Dear colleague,

The activation energy for capturing an electron from a metal electrode into an oxide trap is a parabola in the oxide field, as long as the energy change on capture stays smaller in magnitude than the reorganisation energy. Below I derive this law, its slope and the two straight branches that continue it, and then apply it to your geometry, a ZrO₂ trap near a TiN electrode.

## 1. Conventions and premises

The elementary charge is $q>0$, so the electron carries $-q$. The trap sits at distance $x$ from the electrode surface. I count the oxide field $F$ as positive when it pushes electrons away from the electrode. Electron energies $\varepsilon$ are measured from the electrode's Fermi level, and $k$ is Boltzmann's constant. The premises are these.

1. **Uniform field.** The electrode interior is field-free and $F$ is uniform between electrode and trap. Moving one electron from the electrode to the trap therefore adds $-qFx$ to its energy.
2. **Linear coupling to harmonic modes.** Capture shifts the equilibrium positions of the lattice modes but leaves their frequencies unchanged. The field alters neither shifts nor frequencies.
3. **Classical phonons.** The mode coordinates follow the classical Boltzmann distribution.
4. **Weak tunnelling.** The golden rule applies, with a matrix element $V$ independent of the lattice coordinates.
5. **Wide-band electrode.** The product of $|V|^2$ and the electrode's density of states $\rho$ does not depend on $\varepsilon$, $F$ or $T$, and the band extends far enough that energy integrals may run from $-\infty$ to $\infty$.
6. **One trap spin orbital.** It is either empty or filled. The capture rate $k_c$ refers to an empty trap with a thermalised lattice.

Let $D$ be the zero-field energy change when an electron at the Fermi level is captured and the lattice relaxes fully. Image-charge energy, which does not depend on $F$, is part of $D$. By premise 1 the same energy change in the field is

$$\Delta(F)=D-qFx .$$

## 2. The barrier for one electrode level

Use mass-weighted coordinates $Q_j$ with frequencies $\omega_j$, and let $d_j$ be the shifts caused by capture. With the electron in an electrode level $\varepsilon$, and then in the trap, the total energies are

$$U_i=\varepsilon+\sum_j\tfrac12\omega_j^2Q_j^2,\qquad
U_f=\Delta+\sum_j\tfrac12\omega_j^2(Q_j-d_j)^2 .$$

The reorganisation energy is the lattice energy released as the modes relax after a sudden capture:

$$L=\sum_j\tfrac12\omega_j^2d_j^2 .$$

Expanding the square in $U_f$ and subtracting $U_i$ cancels the quadratic terms. The energy gap is then linear in the coordinates:

$$X=U_f-U_i=g-\sum_j\omega_j^2d_jQ_j,\qquad g=L+\Delta-\varepsilon .$$

Energy conservation requires $X=0$ at the moment of transfer. The barrier is the least lattice energy compatible with that condition. Minimising $\sum_j\frac12\omega_j^2Q_j^2$ under $\sum_j\omega_j^2d_jQ_j=g$ with a Lagrange multiplier $\lambda$ gives $Q_j=\lambda d_j$. The constraint becomes $2L\lambda=g$, and the lattice energy at the minimum is

$$\lambda^2L=\frac{g^2}{4L}=\frac{(L+\Delta-\varepsilon)^2}{4L}.$$

The thermal distribution of $X$ gives the same energy together with its prefactor. Before capture each $Q_j$ is Gaussian with mean zero and variance $kT/\omega_j^2$. A linear combination of independent Gaussians is Gaussian, so $X$ has mean $g$ and variance

$$\sum_j\omega_j^4d_j^2\,\frac{kT}{\omega_j^2}=kT\sum_j\omega_j^2d_j^2=2LkT .$$

The probability density at $X=0$ is therefore

$$p(\varepsilon)=\frac{1}{\sqrt{4\pi LkT}}\exp\!\left[-\frac{(L+\Delta-\varepsilon)^2}{4LkT}\right].$$

For classical coordinates the golden rule gives the rate $(2\pi/\hbar)|V|^2p(\varepsilon)$ from one occupied level.

## 3. Summing over the electrode

An electrode offers a continuum of levels, filled according to the Fermi function $f(\varepsilon)=1/(1+e^{\varepsilon/kT})$. With $\gamma=2\pi|V|^2\rho$, the capture rate is

$$k_c=\frac{\gamma}{\hbar}\int_{-\infty}^{\infty}f(\varepsilon)\,p(\varepsilon)\,d\varepsilon .$$

The activation energy of this sum has to be found, since electrons above the Fermi level face a different lattice barrier but are rarer. I define it by the exponential order of the rate,

$$E_a=-\lim_{kT\to0}kT\ln\frac{\hbar k_c}{\gamma},$$

where the limit is taken within the classical formula, at fixed $L$ and $\Delta$.

The Fermi function obeys

$$\tfrac12e^{-\max(\varepsilon,0)/kT}\le f(\varepsilon)\le e^{-\max(\varepsilon,0)/kT}.$$

For $\varepsilon\ge0$ this follows from $e^{\varepsilon/kT}\le1+e^{\varepsilon/kT}\le2e^{\varepsilon/kT}$, and for $\varepsilon<0$ from $1\le1+e^{\varepsilon/kT}\le2$. The integrand is thus governed by the total cost

$$\varphi(\varepsilon)=\max(\varepsilon,0)+\frac{(L+\Delta-\varepsilon)^2}{4L},$$

the sum of the thermal cost of the electron and the lattice barrier.

**The minimum of $\varphi$ is the activation energy.** Let the minimum $\varphi_m$ lie at $\varepsilon_m$. The function $\varphi-\varepsilon^2/(4L)$ is convex, being the sum of $\max(\varepsilon,0)$ and a linear function. Hence

$$\varphi(\varepsilon)\ge\varphi_m+\frac{(\varepsilon-\varepsilon_m)^2}{4L}.$$

Inserting this in the rate and doing the Gaussian integral gives the upper bound

$$k_c\le\frac{\gamma}{\hbar}\,e^{-\varphi_m/kT}.$$

For the lower bound, choose any $\delta>0$. By continuity there is an interval of some width $w>0$ on which $\varphi\le\varphi_m+\delta$, so

$$k_c\ge\frac{\gamma}{\hbar}\,\frac{w}{2\sqrt{4\pi LkT}}\,e^{-(\varphi_m+\delta)/kT}.$$

Take $-kT\ln$ of both bounds and let $kT\to0$. The prefactors drop out, because $kT\ln(kT)\to0$, and $E_a$ lies between $\varphi_m$ and $\varphi_m+\delta$. Since $\delta$ is arbitrary, $E_a=\varphi_m$.

**Finding the minimum.** The derivative of $\varphi$ is

$$\varphi'(\varepsilon)=\begin{cases}-\dfrac{L+\Delta-\varepsilon}{2L}, & \varepsilon<0,\\
\dfrac{L-\Delta+\varepsilon}{2L}, & \varepsilon>0.\end{cases}$$

- If $|\Delta|\le L$, the derivative just below $\varepsilon=0$ is $-(L+\Delta)/(2L)\le0$, and just above it is $(L-\Delta)/(2L)\ge0$. The minimum is at the Fermi level.
- If $\Delta>L$, the minimum is at $\varepsilon_m=\Delta-L>0$. Its cost is $(\Delta-L)+(2L)^2/(4L)=\Delta$.
- If $\Delta<-L$, the minimum is at $\varepsilon_m=L+\Delta<0$, where both terms vanish.

Therefore

$$E_a=\begin{cases}0, & \Delta<-L,\\
\dfrac{(L+\Delta)^2}{4L}, & |\Delta|\le L,\\
\Delta, & \Delta>L.\end{cases}$$

The outer branches come from the continuum. When capture is strongly uphill, a thermally raised electron reaches the trap at a lower total cost than one at the Fermi level. When it is strongly downhill, an electron deep in the filled band transfers without a barrier.

## 4. The field dependence

Insert $\Delta=D-qFx$. In the window $|D-qFx|\le L$, which for $x>0$ means

$$\frac{D-L}{qx}\le F\le\frac{D+L}{qx},$$

the activation energy is

$$\boxed{E_a(F)=\frac{(L+D-qFx)^2}{4L}}$$

The chain rule, with $d\Delta/dF=-qx$, gives

$$\boxed{\frac{dE_a}{dF}=-qx\,\frac{L+D-qFx}{2L}=-qx\,a(F)},\qquad a(F)=\frac{L+D-qFx}{2L}.$$

Inside the window $0\le a\le1$. The activation energy thus responds to the field as if the electron had crossed the distance $ax$ rather than $x$. At the lower edge $a=1$ and the slope is $-qx$, which matches the branch $E_a=\Delta$. At the upper edge $a=0$ and the slope vanishes, which matches the barrierless branch. Both $E_a$ and its slope are therefore continuous in $F$.

A second differentiation gives the curvature inside the window,

$$\frac{d^2E_a}{dF^2}=\frac{q^2x^2}{2L}>0 .$$

## 5. What an Arrhenius plot yields at finite temperature

The slope of an Arrhenius plot also contains the temperature dependence of the prefactor. To extract it, set $y=\varepsilon/kT$ and $\tau=kT/(4L)$, and expand the square in $p(\varepsilon)$. For $0<a<1$ the rate becomes

$$k_c=\frac{\gamma}{\hbar}\sqrt{\frac{kT}{4\pi L}}\;J(a,\tau)\,e^{-E_a/kT},\qquad
J(a,\tau)=\int_{-\infty}^{\infty}\frac{e^{ay-\tau y^2}}{1+e^y}\,dy .$$

At $\tau=0$ the substitution $u=e^y$ turns the integral into a beta function, and Euler's reflection formula evaluates it:

$$J(a,0)=\int_0^\infty\frac{u^{a-1}}{1+u}\,du=\Gamma(a)\Gamma(1-a)=\frac{\pi}{\sin\pi a}.$$

For $\tau>0$ the inequality $1-\tau y^2\le e^{-\tau y^2}\le1$ encloses $J$. The term in $y^2$ is the second derivative of $J(a,0)$ with respect to $a$, so

$$\frac{\pi}{\sin\pi a}\left[1-\tau\pi^2\,\frac{1+\cos^2\pi a}{\sin^2\pi a}\right]\le J(a,\tau)\le\frac{\pi}{\sin\pi a}.$$

Define the Arrhenius energy as $E_A=-d\ln k_c/d(1/kT)$ at fixed $F$. The factor $\sqrt{kT}$ contributes $kT/2$. The quantity $a$ does not depend on temperature, while $\tau$ is proportional to $kT$, so $J$ contributes $kT\,\tau\,\partial\ln J/\partial\tau$. Hence

$$E_A=E_a+kT\left(\tfrac12-\tau\langle y^2\rangle\right),$$

where $\langle y^2\rangle$ is the average of $y^2$ with the integrand of $J$ as weight. The term $kT/2$ is the same at every field and cancels when you subtract Arrhenius energies taken at two fields and the same temperature. What remains beyond the difference in $E_a$ comes from $\tau\langle y^2\rangle$, which tends to zero with $\tau$ at fixed $a$.

## 6. Emission as a check, and a way to find $x$

The reverse process gives a check on the signs. When the trap is filled, the mean of each $Q_j$ is $d_j$, so the mean of $X$ is $g-2L=-(L-\Delta+\varepsilon)$, with the same variance. An electron returning to the electrode needs an empty level, of weight $1-f$. The emission rate is

$$k_e=\frac{\gamma}{\hbar}\int_{-\infty}^{\infty}\frac{1-f(\varepsilon)}{\sqrt{4\pi LkT}}\exp\!\left[-\frac{(L-\Delta+\varepsilon)^2}{4LkT}\right]d\varepsilon .$$

The two squares differ by

$$(L+\Delta-\varepsilon)^2-(L-\Delta+\varepsilon)^2=4L(\Delta-\varepsilon),$$

and the Fermi function satisfies $f=(1-f)e^{-\varepsilon/kT}$. In the ratio of the integrands the two factors containing $\varepsilon$ cancel, so at every temperature

$$\frac{k_c}{k_e}=e^{-\Delta/kT}.$$

This is detailed balance for a relaxed energy change $\Delta$. It also gives the emission activation energy $E_e=E_a-\Delta$, and therefore

$$\frac{dE_e}{dF}=\frac{dE_a}{dF}+qx=qx(1-a).$$

Subtracting the capture slope from the emission slope leaves $qx$. The two slopes at one field thus determine $x$ without knowledge of $L$ or $D$. Inside the window, the curvature of $E_a$ then gives $L=\frac{q^2x^2}{2}\big/\frac{d^2E_a}{dF^2}$, and the value of $a$ gives $D=(2a-1)L+qFx$.

## 7. Your geometry in numbers

Take a model of a ZrO₂ trap at $x=$ 2 nm from a TiN electrode, with the electrode treated as the wide-band metal of premise 5. I assume a reorganisation energy $L=$ 1.2 eV and a zero-field relaxed energy change $D=$ 0.3 eV. The numbers below belong to this model and are not measured properties of ZrO₂ or TiN. The temperature is 300 K and the field is 0.1 V/nm.

The field lowers the trap level by $qFx=$ 0.200 eV, which leaves $\Delta=$ 0.100 eV. The parabolic window runs from −0.450 to 0.750 V/nm, so both zero field and the chosen field lie inside it. The results are:

| Quantity | Zero field | With field |
|---|---:|---:|
| $a$ | 0.625 | 0.542 |
| $E_a$ (eV) | 0.469 | 0.352 |
| Effective distance $ax$ (nm) | 1.25 | 1.08 |
| Arrhenius energy $E_A$ (eV) | 0.480 | 0.364 |

At the chosen field the slope is

$$\frac{dE_a}{dF}=-qx\,a,$$

or −1.08 eV per V/nm. A further increase of the field by 0.01 V/nm therefore changes $E_a$ by −10.8 meV to first order.

As the field rises, $E_a$ descends a straight line, passes smoothly into the parabola at $\Delta=L$, and reaches zero at $\Delta=-L$, where it stays. Outside this window the parabola continued, which is the barrier for an electron at the Fermi level, lies above $E_a$. Both are plotted against $F$ with $x=$ 2 nm, $L=$ 1.2 eV and $D=$ 0.3 eV held fixed.

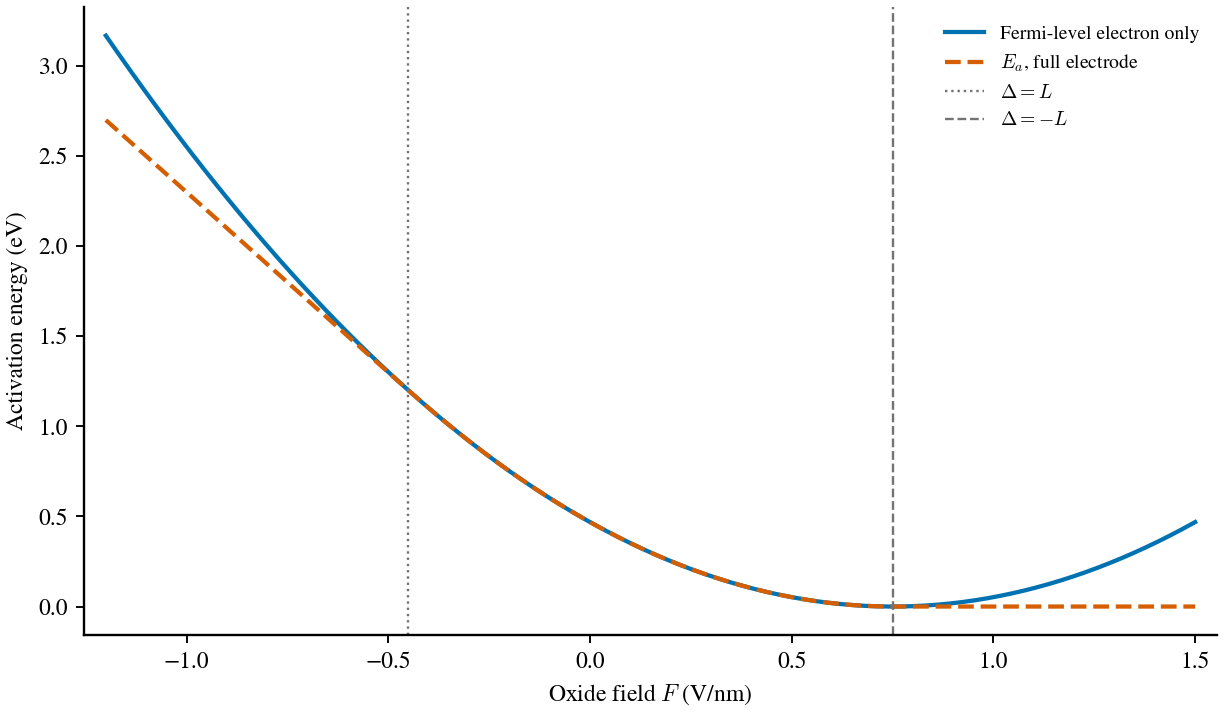

Between zero field and the chosen field, $E_a$ falls by 117 meV, while the Arrhenius energy from the full electrode integral falls by 116 meV. With $\gamma$ held constant, as premise 5 states, the full integral gives a capture rate 86.0 times its zero-field value.